# Superfluid, though the condensate vanishes in the long-ring limit: a ring of sodium atoms

## The question

Sodium atoms of mass $m$ = 22.99 amu fill a narrow ring-shaped guide of circumference $L$ = 0.1 cm with line density $n_1$ = 2 × 10⁵ cm⁻¹ at temperature $T$ = 2 × 10⁻⁸ K. The coordinate $x$ runs along the ring and $N=n_1L$. The sound speed $c$ = 0.6 cm/s and the transverse trap frequency $\omega_\perp$ = 10⁵ s⁻¹ are assumed parameters of the model. With them $k_BT<mc^2/4$ and $mc^2<\hbar\omega_\perp$, and we model the low-energy motion as one-dimensional.

The phase of the gas winds $J$ times around the ring. This gives a background velocity $u=2\pi\hbar J/(mL)$. On top of it run phonons with wavenumber $k$ and occupation $\nu_k$. The model's energy and momentum are

$$E=\tfrac12Nmu^2+\sum_{k\ne0}(\hbar c|k|+\hbar ku)\,\nu_k,\qquad P=Nmu+\sum_{k\ne0}\hbar k\,\nu_k .$$

The gas starts with $J=0$. The guide wall then moves along $x$ at $v$ = 5000 nm/s. The phonons come to equilibrium with the wall, while $J$ is held at 0. The states have weight $e^{-(E-vP)/k_BT}$.

**What is the mean velocity per atom, $P/(Nm)$, in the limit $L\to\infty$ at fixed $n_1$?** Define the superfluid fraction $f_s$ by $P=(1-f_s)Nmv$ to first order in $v$.

## An attempt that is wrong

> **This attempt is wrong. Look for the line that fails.**
>
> 1. Hohenberg's inequality bounds the occupation of momentum $\hbar k$ from below: $n_k\ge\dfrac{n_0}{n}\dfrac{mk_BT}{\hbar^2k^2}-\dfrac12$, where $n_0$ is the condensate density and $n$ the total density.
> 2. In one dimension the integral of the right side over small $k$ diverges unless $n_0=0$. In the limit of a long ring there is no condensate.
> 3. Without a condensate there is no superfluid, so $f_s=0$.
> 4. The whole gas follows the wall: $P/(Nm)=v$ = 5000 nm/s.
>
> **Wrong answer: 5000 nm/s.**

## The symptom

**Stop and predict.** Keep $J=0$ and $0<v<c$, and let $T$ fall towards zero. What happens to the momentum?

At $J=0$ the background term $Nmu$ vanishes, so phonons carry all the momentum. The exponent for one phonon is $-(\hbar c|k|-\hbar kv)/k_BT$. It is negative for every $k\neq0$ and tends to $-\infty$ as $T\to0$. The phonons disappear, and $P\to0$.

The attempt gives $P=Nmv$ at every $T>0$. It therefore assigns the full momentum $Nmv$ to a phonon gas that is vanishing.

## The faulty line

Line 3 fails. The density $n_0$ measures phase coherence between distant points. The fraction $f_s$ measures the momentum response to a moving wall. The inequality in line 1 contains no such response, so it cannot set $f_s$ to zero.

We now derive both quantities separately.

## Mended derivation, part 1: the condensate

Take a translation-invariant Bose gas in $d$ dimensions, with volume $V$, density $n$ and velocity-independent interactions, at $T>0$. Let $a_k$ remove an atom of momentum $\hbar k$. To give the condensate a definite phase, add a source $-\nu\sqrt V(a_0+a_0^\dagger)$ with $\nu>0$, and define $\langle a_0\rangle=\sqrt{Vn_0}$, taken real and non-negative. The order of limits is $V\to\infty$ first, then $\nu\to0$.

The Bogoliubov inequality states, for thermal averages,

$$\tfrac12\langle\{A,A^\dagger\}\rangle\,\langle[[C,H],C^\dagger]\rangle\ \ge\ k_BT\,|\langle[C,A]\rangle|^2 .$$

**Stop and predict.** We want a bound on $n_k=\langle a_k^\dagger a_k\rangle$ that contains $n_0$. Which $A$ and $C$ do the job?

Choose $A=a_k$ and the density mode $C=\sum_p a^\dagger_{p+k}a_p$. Three pieces follow.

- The anticommutator gives $\tfrac12\langle\{A,A^\dagger\}\rangle=n_k+\tfrac12$.
- The commutator is $[C,a_k]=-a_0$, so the right side is $k_BT\,Vn_0$.
- In position space $C$ multiplies by $\sum_i e^{ikx_i}$, with $x_i$ the coordinate along $k$. It commutes with the interactions. The kinetic energy gives $nV\hbar^2k^2/m$, which is the f-sum rule. The source adds $\nu\sqrt V\langle a_0+a_0^\dagger\rangle=2\nu V\sqrt{n_0}$.

Together,

$$n_k+\frac12\ \ge\ \frac{k_BT\,n_0}{n\hbar^2k^2/m+2\nu\sqrt{n_0}}=\frac{n_0}{n}\,\frac{mk_BT}{\hbar^2}\,\frac1{k^2+\kappa^2},\qquad \kappa^2=\frac{2m\nu\sqrt{n_0}}{n\hbar^2}.$$

For $\nu\to0$ at fixed $k$ this is the inequality of line 1.

The density $n$ is at least the integral of $n_k$ over $|k|<k_c$, for any fixed cutoff $k_c$. The term $-\tfrac12$ contributes a finite amount there. The remaining integrals are

$$\int_{-k_c}^{k_c}\frac{dk}{2\pi}\frac1{k^2+\kappa^2}=\frac{\arctan(k_c/\kappa)}{\pi\kappa}\quad(d=1),$$

$$\int_{|k|<k_c}\frac{d^2k}{(2\pi)^2}\frac1{k^2+\kappa^2}=\frac{1}{4\pi}\ln\!\Big(1+\frac{k_c^2}{\kappa^2}\Big)\quad(d=2).$$

If $n_0$ stayed positive as $\nu\to0$, then $\kappa\to0$ and both integrals would diverge, while $n$ is finite. Hence $n_0\to0$ for $d=1$ and $d=2$ at $T>0$. Lines 1 and 2 of the attempt stand.

### The condensate at fixed winding

The question holds $J$ at 0, so we check coherence in that ensemble too, with the wall at rest. Describe the phase $\theta(x)$ by a classical field with energy $\frac{\hbar^2n_1}{2m}\int\theta'^2dx$, and leave out density fluctuations. Equipartition gives each Fourier mode the variance $\langle|\theta_k|^2\rangle=mk_BT/(\hbar^2n_1Lk^2)$, with $k=2\pi j/L$. Using

$$\sum_{j=1}^\infty\frac{1-\cos(2\pi jx/L)}{j^2}=\pi^2\frac xL\Big(1-\frac xL\Big),$$

the coherence between two points a distance $x$ apart is

$$\langle e^{i[\theta(x)-\theta(0)]}\rangle=\exp\!\Big[-\frac{x}{\ell}\Big(1-\frac xL\Big)\Big],\qquad \ell=\frac{2\hbar^2n_1}{mk_BT}.$$

For this finite ring without a source, let $N_0=\langle a_0^\dagger a_0\rangle$. Its share of the atoms is the average of the coherence over the ring:

$$\frac{N_0}{N}=\int_0^1e^{-(L/\ell)\,y(1-y)}\,dy\ \le\ \frac{4\ell}{L}.$$

The bound follows from $y(1-y)\ge y/2$ on $0\le y\le\tfrac12$ and the symmetry about $y=\tfrac12$. So $N_0/N\to0$ as $L\to\infty$, also at fixed winding. For the ring above, $\ell$ = 0.00422 cm and $N_0/N$ = 0.0949.

## Mended derivation, part 2: the superfluid fraction

**Stop and predict.** With $J=0$, phonons carry the momentum. Will their drag by the wall grow as $T$, $T^2$ or $T^3$?

The weight $e^{-(E-vP)/k_BT}$ gives each phonon the Bose occupation $n_B(\varepsilon)=1/(e^{\varepsilon/k_BT}-1)$ at the shifted energy $\varepsilon=\hbar c|k|-\hbar kv$. For $L\to\infty$,

$$\frac PL=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\hbar k\;n_B(\hbar c|k|-\hbar kv).$$

At $v=0$ the integrand is odd and the integral vanishes. To first order in $v$, put $z=\hbar c|k|/k_BT$:

$$\frac PL=v\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\hbar^2k^2\Big(-\frac{dn_B}{d\varepsilon}\Big)=\frac{v\,(k_BT)^2}{\pi\hbar c^3}\int_0^\infty\frac{z^2e^z}{(e^z-1)^2}\,dz .$$

The last integral equals $\pi^2/3$. The dragged mass per length is therefore

$$\rho_n=\frac{\pi(k_BT)^2}{3\hbar c^3},\qquad f_s=1-\frac{\rho_n}{mn_1}.$$

The drag grows as $T^2$ and vanishes as $T\to0$, which removes the symptom. The condensate density appears nowhere in this result.

Does the superfluid fraction follow the condensate down as the ring grows? The plot shows $N_0/N$ and the long-ring value of $f_s$ against the circumference $L$, with the winding held and with $n_1$ = 2 × 10⁵ cm⁻¹, $T$ = 2 × 10⁻⁸ K and $c$ = 0.6 cm/s fixed. The condensate fraction falls towards zero, while $f_s$ stays at 0.995.

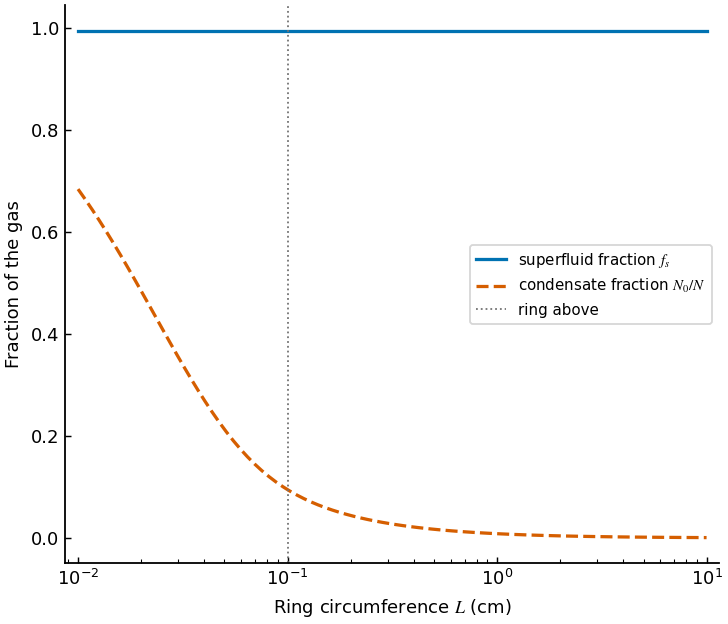

## The size of the error

The long-ring formula with the stated values gives:

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| superfluid fraction $f_s$ | 0 | 0.995 |
| dragged fraction $\rho_n/(mn_1)$ | 1 | 0.00459 |
| mean velocity per atom (nm/s) | 5000 | 23.0 |

The slip overstates the momentum by a factor of 218.

## What if the winding can relax?

**Stop and predict.** Suppose $J$ also comes to equilibrium with the wall. Does $f_s$ keep its value?

Completing the square in the weight gives

$$E-vP=\tfrac12Nm(u-v)^2-\tfrac12Nmv^2+\sum_{k\ne0}\big[\hbar c|k|+\hbar k(u-v)\big]\nu_k .$$

The phonon sum adds a free energy $-\tfrac12\rho_nL(u-v)^2$ to second order in $u-v$. The background velocity then has the weight

$$w(u)\propto\exp\!\Big[-\frac{(mn_1-\rho_n)L\,(u-v)^2}{2k_BT}\Big].$$

The allowed values of $u$ are spaced by $2\pi\hbar/(mL)$, while the width of $w$ falls as $L^{-1/2}$. As $L\to\infty$ the spacing becomes small compared with the width, and the sum over $J$ becomes an integral centred on $v$. The mean of $u$ is then $v$, the phonons have no mean drift relative to the background, and $P=Nmv$. So $f_s=0$ in this limit.

For the ring above, the sum over $J$ gives a mean background velocity of 5000 nm/s, against a wall velocity of 5000 nm/s.

The two ensembles settle the logic. In both, the condensate fraction vanishes as $L\to\infty$: letting $J$ vary multiplies the coherence by an average of phase factors, whose modulus is at most 1. Yet $f_s=1-\rho_n/(mn_1)$ when the winding is held, and $f_s=0$ when it relaxes. The zero in the second case comes from the sum over $J$. A vanishing condensate therefore does not determine the superfluid density.